# The Madras–Sokal error of $\tau_{\rm int}$ and the optimal summation window

## 1. Premises and conventions

A simulation delivers $N$ values $A_1,\dots,A_N$ of an observable at equal intervals. Lags and correlation times are counted in units of this interval. Angle brackets denote the average over independent runs. A sum without limits runs over all integers.

- **(i) Stationarity.** The mean $\mu=\langle A_i\rangle$ does not depend on $i$. With $x_i=A_i-\mu$, neither does the autocovariance $C(t)=\langle x_ix_{i+t}\rangle=C(-t)$. Take $C(0)>0$ and write $\rho(t)=C(t)/C(0)$.
- **(ii) Short memory.** $|\rho(t)|$ is bounded by a decaying exponential in $|t|$, and $\sum_t\rho(t)>0$.
- **(iii) Gaussian statistics.** The $x_i$ are jointly Gaussian.
- **(iv) Long run.** The window $W$ and the decay time in (ii) are small against $N$. Expansions in $1/N$ are made at fixed $W$.

Define the summed autocovariance and the integrated autocorrelation time by

$$S=\sum_tC(t),\qquad \tau_{\rm int}=\frac{S}{2C(0)}=\frac12+\sum_{t=1}^\infty\rho(t).\tag{1}$$

In this convention uncorrelated data have $\tau_{\rm int}=1/2$. The same quantities truncated at an integer lag $W\ge0$ are

$$S_W=\sum_{|t|\le W}C(t),\qquad \tau_W=\frac{S_W}{2C(0)}.\tag{2}$$

The window contains $2W+1$ lags. Its half-width is written $w=W+\tfrac12$.

## 2. Variance of the mean

Let $\bar A$ be the sample mean and $\bar x=\bar A-\mu$. Among the $N^2$ pairs $(i,j)$, $N-|t|$ have $j-i=t$. Hence

$$\langle\bar x^2\rangle=\frac1N\sum_{|t|<N}\Big(1-\frac{|t|}{N}\Big)C(t)=\frac{2\tau_{\rm int}C(0)}{N}+O(N^{-2}).\tag{3}$$

The second step uses (ii): $\sum_t|tC(t)|$ converges, and the tail beyond $N$ is exponentially small. The run is thus worth $N/(2\tau_{\rm int})$ independent values. An error bar from (3) needs $\tau_{\rm int}$. When this is estimated from the same data, the estimate has an error of its own.

## 3. The estimator and the vanishing full sum

Estimate the autocovariance with the sample mean subtracted and with the divisor $N$ at every lag:

$$\hat C(t)=\frac1N\sum_{i=1}^{N-|t|}(A_i-\bar A)(A_{i+|t|}-\bar A).\tag{4}$$

The windowed estimators are

$$\hat S_W=\sum_{|t|\le W}\hat C(t),\qquad \hat\tau(W)=\frac{\hat S_W}{2\hat C(0)}.\tag{5}$$

Take the largest window, $W=N-1$. Each ordered pair $(i,j)$ then occurs once, at the lag $t=j-i$. The double sum factorises:

$$\hat S_{N-1}=\frac1N\sum_{i,j=1}^N(A_i-\bar A)(A_j-\bar A)=\frac1N\Big[\sum_{i=1}^N(A_i-\bar A)\Big]^2=0.\tag{6}$$

The last bracket vanishes by the definition of $\bar A$. No statistical premise was used. So $\hat\tau(N-1)=0$ for any data that are not constant, whatever the true $\tau_{\rm int}$. If the divisor in (4) is replaced by $N-|t|$, the same identity holds for the sum weighted with $1-|t|/N$.

The full sum carries no information, and the sum has to be cut. Choosing the cut requires the variance and the bias of $\hat\tau(W)$.

## 4. Effect of the sample mean

For $t\ge0$ let $\tilde C(t)=N^{-1}\sum_{i=1}^{N-t}x_ix_{i+t}$ be the estimator built with the true mean. Insert $A_i-\bar A=x_i-\bar x$ in (4):

$$\hat C(t)=\tilde C(t)-\frac{\bar x}{N}\sum_{i=1}^{N-t}(x_i+x_{i+t})+\Big(1-\frac tN\Big)\bar x^2 .$$

The remaining sum equals $2N\bar x-B_t$, where $B_t=\sum_{i=1}^t(x_i+x_{N+1-i})$ collects the first $t$ and the last $t$ values. Therefore

$$\hat C(t)=\tilde C(t)-\Big(1+\frac tN\Big)\bar x^2+\frac{\bar xB_t}{N}.\tag{7}$$

Average the three terms. The first has $N-t$ summands and gives $(1-t/N)C(t)$. The second follows from (3). For the third, $|\langle\bar xx_i\rangle|\le N^{-1}\sum_m|C(m)|$, so it is of order $t/N^2$. For either sign of $t$,

$$\langle\hat C(t)\rangle=\Big(1-\frac{|t|}{N}\Big)C(t)-\frac SN+O\Big(\frac{1+|t|}{N^2}\Big).\tag{8}$$

Subtracting the sample mean lowers every lag by the same amount $S/N$. Summed over the window,

$$\langle\hat S_W\rangle=S_W-\frac{(2W+1)S}{N}-\frac1N\sum_{|t|\le W}|t|\,C(t)+O\Big(\frac{w^2}{N^2}\Big).\tag{9}$$

Now compare the fluctuations in (7). Since $\bar x$ is Gaussian, $\bar x^2$ has the standard deviation $\sqrt2\,S/N$ to leading order. The term $\bar xB_t/N$ is of order $N^{-3/2}$ at fixed $t$. The next section shows that $\tilde C(t)$ fluctuates at order $N^{-1/2}$. To leading order, $\hat C$ and $\tilde C$ therefore have the same covariances.

## 5. Covariance of the estimated autocovariances

By (iii) and the Isserlis–Wick theorem, an average of four factors is the sum over their three pairings. One pairing is the product of the means and drops out of a covariance. With $m=j-i$ the other two give

$$\operatorname{Cov}(x_ix_{i+s},\,x_jx_{j+t})=C(m)C(m+t-s)+C(m+t)C(m-s).\tag{10}$$

For $s,t\ge0$, sum over $i$ and $j$ and divide by $N^2$. The number of pairs with a given $m$ differs from $N$ by at most $|m|+s+t$. By (ii) this difference contributes at order $N^{-2}$. Shift $m\to m+s$ in the second product. The result is Bartlett's formula, to order $1/N$:

$$\operatorname{Cov}\big(\hat C(s),\hat C(t)\big)=\frac{C(0)^2}{N}\big[g(t-s)+g(t+s)\big],\qquad g(k)=\sum_m\rho(m)\rho(m+k).\tag{11}$$

The function $g$ is even, so both sides are even in $s$ and in $t$, and (11) holds for all signs. As a convolution of two exponentially bounded functions, $g$ is itself bounded by a decaying exponential. Its sum factorises:

$$\sum_kg(k)=\Big[\sum_t\rho(t)\Big]^2=4\tau_{\rm int}^2.\tag{12}$$

Put $s=t$ in (11) and let $t$ grow. The signal $C(t)$ decays, but the variance of $\hat C(t)$ tends to the constant $C(0)^2g(0)/N$. Lags far beyond the decay time add noise and no signal.

## 6. Variance of the windowed estimator

Sum (11) over the window. The window is symmetric, so the substitution $s\to-s$ shows that the two terms contribute equally. Among the pairs $(s,t)$ in the window, $2w-|k|$ have $t-s=k$. This gives three moments:

$$\begin{aligned}\operatorname{Var}\hat S_W&=\frac{2C(0)^2}{N}\sum_{|k|\le2W}(2w-|k|)\,g(k),\\ \operatorname{Cov}\big(\hat S_W,\hat C(0)\big)&=\frac{2C(0)^2}{N}\sum_{|k|\le W}g(k),\\ \operatorname{Var}\hat C(0)&=\frac{2C(0)^2}{N}\,g(0).\end{aligned}\tag{13}$$

The estimator (5) is a ratio. Its numerator and denominator fluctuate at order $N^{-1/2}$, so by (iv) it may be linearised. With $\delta$ for the deviation from the mean,

$$\delta\hat\tau=\frac{\delta\hat S_W-2\tau_W\,\delta\hat C(0)}{2C(0)}.$$

Square, average and insert (13). To leading order $\operatorname{Var}\hat\tau(W)=V(W)/N$, with

$$V(W)=\frac12\sum_{|k|\le2W}(2w-|k|)\,g(k)-2\tau_W\sum_{|k|\le W}g(k)+2\tau_W^2\,g(0).\tag{14}$$

At $W=0$ the three terms cancel, as they must, since $\hat\tau(0)=1/2$ for any data.

To find the behaviour at large $W$, extend the first sum to all $k$, use (12), and take back what was added:

$$\frac12\sum_{|k|\le2W}(2w-|k|)\,g(k)=4w\tau_{\rm int}^2-\frac12\sum_k|k|\,g(k)+\sum_{k>2w}(k-2w)\,g(k).\tag{15}$$

The last term falls exponentially with $W$. In the other two terms of (14), $\tau_W\to\tau_{\rm int}$ and $\sum_{|k|\le W}g(k)\to4\tau_{\rm int}^2$, also exponentially. Hence

$$V(W)=4w\tau_{\rm int}^2-K+R(W),\qquad K=\frac12\sum_k|k|\,g(k)+8\tau_{\rm int}^3-2\tau_{\rm int}^2\,g(0),\tag{16}$$

where $K$ does not depend on $W$ and the remainder $R(W)$ decays exponentially. The first term grows with the window and dominates. Since $4w=2(2W+1)$, it gives the **Madras–Sokal formula**

$$\boxed{\operatorname{Var}\hat\tau(W)\simeq\frac{2(2W+1)}{N}\,\tau_{\rm int}^2}\tag{17}$$

It holds under (i)–(iv) for a window long against the decay time and against $|K|/\tau_{\rm int}^2$. By (16) its relative correction is $-K/(4w\tau_{\rm int}^2)$. The relative standard deviation that follows from (17) is

$$\sigma(w)=2\sqrt{w/N}.\tag{18}$$

By (13) and (15), $\hat S_W$ has the same relative standard deviation at leading order in $w$. The error bar of the mean, $(\hat S_W/N)^{1/2}$, is a square root and has half of it, $\sqrt{w/N}$.

Premise (iii) can be weakened. Let $\kappa(l_1,l_2,l_3)$ be the fourth cumulant of $x_i,x_{i+l_1},x_{i+l_2},x_{i+l_3}$, and suppose it absolutely summable over its three lags. Then (10) gains the term $\kappa(s,m,m+t)$. Each moment in (13) changes by at most $N^{-1}\sum|\kappa|$, a bound that does not depend on $W$. In the linearised variance this alters $K$ and leaves the leading term (17) unchanged.

## 7. Bias

Expand a ratio of fluctuating quantities to second order and average:

$$\Big\langle\frac XY\Big\rangle\simeq\frac{\langle X\rangle}{\langle Y\rangle}-\frac{\operatorname{Cov}(X,Y)}{\langle Y\rangle^2}+\frac{\langle X\rangle\operatorname{Var}Y}{\langle Y\rangle^3}.$$

Take $X=\hat S_W$ and $Y=2\hat C(0)$, with Gaussian data. By (8), $\langle\hat C(0)\rangle=C(0)(1-2\tau_{\rm int}/N)$. With (9) and (13), to order $1/N$,

$$\langle\hat\tau(W)\rangle-\tau_{\rm int}=-\sum_{t>W}\rho(t)-\frac{2w\,\tau_{\rm int}}{N}+\frac{D_W}{N},\tag{19}$$

$$D_W=2\tau_W\big[\tau_{\rm int}+g(0)\big]-\sum_{t=1}^Wt\rho(t)-\sum_{|k|\le W}g(k).$$

The first term of (19) is the truncation bias, and it does not shrink with $N$. The second comes from the sample mean. Relative to $\tau_{\rm int}$ it equals $-2w/N=-\sigma^2/2$, so it is smaller than the statistical error by the factor $\sigma/2$. In the third, $D_W$ stays bounded as $W$ grows, by (ii). The last two terms are of order $1/N$, while $\sigma$ is of order $N^{-1/2}$. They are dropped in choosing the window.

The truncation bias depends on the tail of $\rho$. Add a premise:

- **(v) Exponential tail.** For the lags beyond the windows considered, $\rho(t)=fe^{-t/\tau}$ with $f>0$.

The decay time $\tau$ is in general different from $\tau_{\rm int}$. The geometric series gives

$$\sum_{t>W}\rho(t)=\frac{fe^{-(W+1)/\tau}}{1-e^{-1/\tau}}=\frac{fe^{-w/\tau}}{2\sinh(1/2\tau)},$$

where $1/2\tau$ stands for $1/(2\tau)$. The relative truncation bias is therefore

$$\frac{\tau_W-\tau_{\rm int}}{\tau_{\rm int}}=-b\,e^{-w/\tau},\qquad b=\frac{f}{2\tau_{\rm int}\sinh(1/2\tau)}.\tag{20}$$

It is negative: truncating a positive tail underestimates $\tau_{\rm int}$, and with it the error bar of the mean.

## 8. A single exponential in closed form

Let $\rho(t)=r^{|t|}$ at all lags, with $r=e^{-1/\tau}$. Then $f=1$, and (1) and (20) give

$$\tau_{\rm int}=\frac{1+r}{2(1-r)}=\frac12\coth\frac1{2\tau},\qquad b=\frac1{\cosh(1/2\tau)}.$$

For $\tau\gg1$ these become $\tau_{\rm int}\simeq\tau$ and $b\simeq1$. The relative bias is then $-e^{-W/\tau}$.

To evaluate $g(k)$ for $k\ge0$, split the sum in (11). The $k+1$ terms with $-k\le m\le0$ each equal $r^k$. The terms on either side add up to $r^{k+2}/(1-r^2)$. Hence

$$g(k)=(|k|+\gamma)\,r^{|k|},\qquad \gamma=\frac{1+r^2}{1-r^2}=\tau_{\rm int}+\frac1{4\tau_{\rm int}}.\tag{21}$$

Applying $r\,d/dr$ to the geometric series once and twice gives

$$\sum_{j\ge0}jr^j=\frac{r}{(1-r)^2}=\tau_{\rm int}^2-\frac14,\qquad \sum_{j\ge0}j^2r^j=\frac{r(1+r)}{(1-r)^3}=2\tau_{\rm int}\Big(\tau_{\rm int}^2-\frac14\Big).$$

So $\frac12\sum_k|k|g(k)=(\tau_{\rm int}^2-\frac14)(2\tau_{\rm int}+\gamma)$. Insert this and $g(0)=\gamma$ in (16):

$$K=9\tau_{\rm int}^3-\tau_{\rm int}-\frac1{16\tau_{\rm int}}.\tag{22}$$

The remainder needs two tail sums. Write $q=\tau_{\rm int}-\tau_W=r^{W+1}/(1-r)$. Substitute $k=W+1+j$ in the first sum and $k=2w+j$ in the second:

$$\sum_{k>W}g(k)=q\,(w+\tau_{\rm int}+\gamma),\qquad \sum_{k>2w}(k-2w)\,g(k)=q^2(2w+2\tau_{\rm int}+\gamma).$$

In (14) put $\tau_W=\tau_{\rm int}-q$ and $\sum_{|k|\le W}g=4\tau_{\rm int}^2-2\sum_{k>W}g$, use (15), and collect powers of $q$:

$$V(W)=4w\tau_{\rm int}^2-K+4q\,\tau_{\rm int}(w+3\tau_{\rm int})-q^2(2w+2\tau_{\rm int}+\gamma).\tag{23}$$

This is the variance at order $1/N$ for a window of any length. The constant (22) equals $1/2$ at $\tau_{\rm int}=1/2$ and increases from there, so it is positive. For long windows (17) therefore overestimates the variance. For $\tau\gg1$ the relative correction to (17) is $-9\tau/(4w)$.

## 9. The optimal window

Return to the general tail (v). The bias (20) falls with the window and the statistical error (18) rises. Define the optimal window as the one that minimises their sum,

$$E(w)=b\,e^{-w/\tau}+2\sqrt{w/N},\tag{24}$$

with $w$ treated as continuous. Setting the derivative to zero gives

$$\frac b\tau\,e^{-w/\tau}=\frac1{\sqrt{wN}}.$$

For a single exponential with $\tau\gg1$, where $b\simeq1$ and $w\simeq W$, this is

$$\boxed{e^{-W/\tau}=\frac{\tau}{\sqrt{WN}}}\tag{25}$$

To solve the condition for general $b$, introduce the scaled window $y=w/\tau$ and the scaled run length $n=b^2N/\tau$. The derivative becomes

$$\frac{dE}{dw}=\frac{1-\sqrt{n\,y\,e^{-2y}}}{\sqrt{wN}}.$$

The function $ye^{-2y}$ rises from zero to its maximum $1/(2e)$ at $y=1/2$ and then falls to zero. For $n>2e$ the derivative therefore has two zeros. At the smaller one it turns from positive to negative, so that zero is a maximum of $E$. The larger one, $y_*>1/2$, is a local minimum, with $E=b\,(1+2y_*)\,e^{-y_*}$. As $n$ grows, $y_*$ rises and this value falls. At $n=10$ it already lies below the end value $E(0)=b$. Take $n\ge10$ from here on, so that $y_*$ is the global minimum. Taking logarithms of $ny_*e^{-2y_*}=1$,

$$y_*=\tfrac12\ln n+\tfrac12\ln y_*.\tag{26}$$

The right side has the slope $1/(2y)<1$ for $y>1/2$, so (26) can be solved by iteration. Put $w_*=\tau y_*$, and take for $W_*$ the integer nearest to $w_*-\frac12$.

As $n\to\infty$, $y_*$ grows without bound and $(\ln y_*)/y_*\to0$. Then (26) gives $y_*/(\frac12\ln n)\to1$. Reinserting this,

$$w_*=\frac\tau2\Big[\ln n+\ln\Big(\frac12\ln n\Big)+o(1)\Big],\qquad\text{so that}\qquad \boxed{W_*\sim\frac\tau2\ln\frac N\tau}\tag{27}$$

The amplitude $b$ enters through a logarithm and does not affect the leading term. Also $w_*/\tau\to\infty$ and $w_*/N\to0$. The optimum thus moves into the range in which (17) was derived, and the relative correction to (17) there falls as $1/\ln n$.

At the optimum the two parts of (24) are

$$\sigma_*=2b\sqrt{\frac{y_*}{n}}\sim\sqrt{\frac{2\tau}{N}\ln\frac N\tau},\qquad b\,e^{-y_*}=\frac{b}{\sqrt{ny_*}}=\frac{\sigma_*}{2y_*}.\tag{28}$$

Both vanish as $N\to\infty$, and the bias is smaller than the statistical error by the factor $1/(2y_*)$. A window held at a fixed multiple of $\tau$ would instead keep the bias (20) at any run length.

The leading growth (27) is the same if the errors are added in quadrature. The derivative of $b^2e^{-2w/\tau}+4w/N$ vanishes at $e^{2y}=n/2$, that is at $w=(\tau/2)\ln(n/2)$.

## 10. Illustration: polarisation of a BaTiO₃ model near the Curie point

**Model.** Take a periodic supercell of $L^3$ cells with $L$ = 20. The cell volume is $v=a^2c$, with $a$ = 3.994 Å and $c$ = 4.034 Å (compiled values for tetragonal BaTiO₃ at 300 K, Wikipedia). The supercell volume is $\Omega=L^3v$ = 515 nm³. Cell $j$ carries one Cartesian component $P_j$ of the polarisation. On the paraelectric side, assume the harmonic effective Hamiltonian

$$H=\sum_j\frac{vP_j^2}{2\varepsilon_0\chi}+\frac J2\sum_{\langle jk\rangle}(P_j-P_k)^2,\qquad \chi=\frac{\Theta}{T-T_0},$$

where the second sum runs over neighbouring cells and $J\ge0$. Assume overdamped Langevin dynamics,

$$\dot P_j=-\Lambda\,\frac{\partial H}{\partial P_j}+\xi_j,\qquad \Lambda=\frac{\varepsilon_0}{v\,t_0}.$$

The $\xi_j$ are independent Gaussian white noises of strength $2\Lambda k_BT$, the strength being the coefficient of the delta function in their autocorrelation. The Curie temperature $T_0$ = 400 K, the Curie constant $\Theta$ = 10⁵ K and the kinetic time $t_0$ = 1 fs are assumed parameters. The results below are those of this model.

**Observable.** Let $A$ be the supercell average $P=L^{-3}\sum_jP_j$. Each bond exerts opposite forces on its two cells, so $J$ drops out of the averaged equation:

$$\dot P=-\frac{P}{\chi t_0}+\bar\xi .$$

The averaged noise $\bar\xi$ has the strength $2\Lambda k_BT/L^3$. This is an Ornstein–Uhlenbeck process. Its stationary state is Gaussian, with an exponential autocorrelation of decay time $\chi t_0$. Its variance is half the noise strength times the decay time. Sampled in that state at intervals $\Delta t$, it satisfies (i)–(iii) and (v), with

$$C(0)=\frac{\varepsilon_0\chi k_BT}{\Omega},\qquad \tau=\frac{\chi t_0}{\Delta t},\qquad f=1.$$

**Run.** Take $T$ = 410 K, $\Delta t$ = 0.5 ps and $N$ = 100000, a run of 50 ns. The decay time is 10 ps. Then $\tau$ = 20.00, $\tau_{\rm int}$ = 20.004, $b$ = 0.9997 and $n$ = 4997.

Equation (26) gives $y_*$ = 5.07, so $w_*$ = 101.4 and $W_*$ = 101. The leading term $(\tau/2)\ln(N/\tau)$ gives 85.2, and the two-term form in (27) gives 99.7.

The table lists the errors relative to $\tau_{\rm int}$, in percent. The last column is $\sqrt{V(W)/N}/\tau_{\rm int}$.

| $W$ | Truncation bias (20) | $\sigma$ from (18) | $E$ from (24) | Standard deviation from (23) |
|---|---|---|---|---|
| 20 | −35.9 | 2.86 | 38.7 | 0.673 |
| 60 | −4.85 | 4.92 | 9.77 | 2.92 |
| 101 | −0.625 | 6.37 | 7.00 | 4.80 |
| 200 | −0.00443 | 8.96 | 8.96 | 7.89 |
| 500 | −1.35 × 10⁻⁹ | 14.1 | 14.1 | 13.5 |

The bias dominates in the first row and the noise in the last. The sum $E$ is smallest at $W_*$. In every row the Madras–Sokal value lies above that from (23).

Compared with the truncation bias (20), which falls exponentially in magnitude, the statistical error (18) changes slowly with the window $W$, as the figure shows for $\tau$ = 20.00 and $N$ = 100000. Their sum $E$ therefore rises steeply below its minimum at $W_*$ = 101 and only gently above it, so a window that is too short costs more than one that is too long by the same number of lags. The standard deviation from (23) stays below the Madras–Sokal curve, and their relative difference shrinks as the window grows.

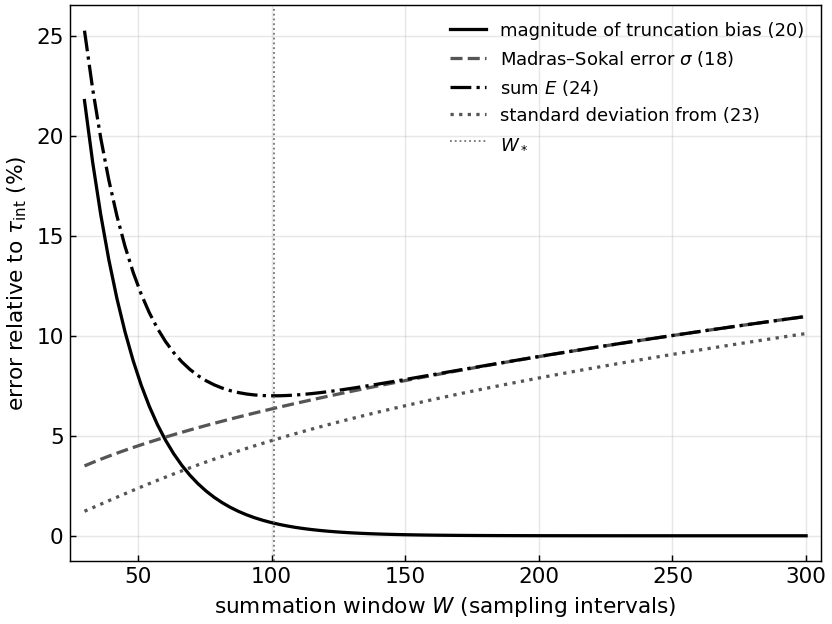

At $W_*$ the truncated sum is $\tau_W$ = 19.88. The standard deviation of its estimate is 1.27 by (17) and 0.959 by (23). The relative bias $-2w/N$ from the sample mean is −0.203 %, smaller in magnitude than the truncation bias.

The polarisation fluctuates with $\sqrt{C(0)}$ = 0.0312 C/m². By (3) its run average has the standard error 6.24 × 10⁻⁴ C/m². The Madras–Sokal estimate of the relative uncertainty of this error bar is $\sqrt{w/N}$ = 3.19 %.

**Approach to $T_0$.** In the model $\tau\propto1/(T-T_0)$. At $T$ = 401 K the decay time rises to $\tau$ = 200, and the same run has $n$ = 500. The optimal window widens to $w_*$ = 754, although in units of $\tau$ it shrinks to $y_*$ = 3.77. The statistical error (28) grows to $\sigma_*$ = 17.4 %. For $b\simeq1$ the errors (28) are functions of $n$ alone, so a fixed relative accuracy of $\tau_{\rm int}$ requires a run length proportional to $1/(T-T_0)$. Restoring the former value of $n$ at 401 K takes a run of 500 ns.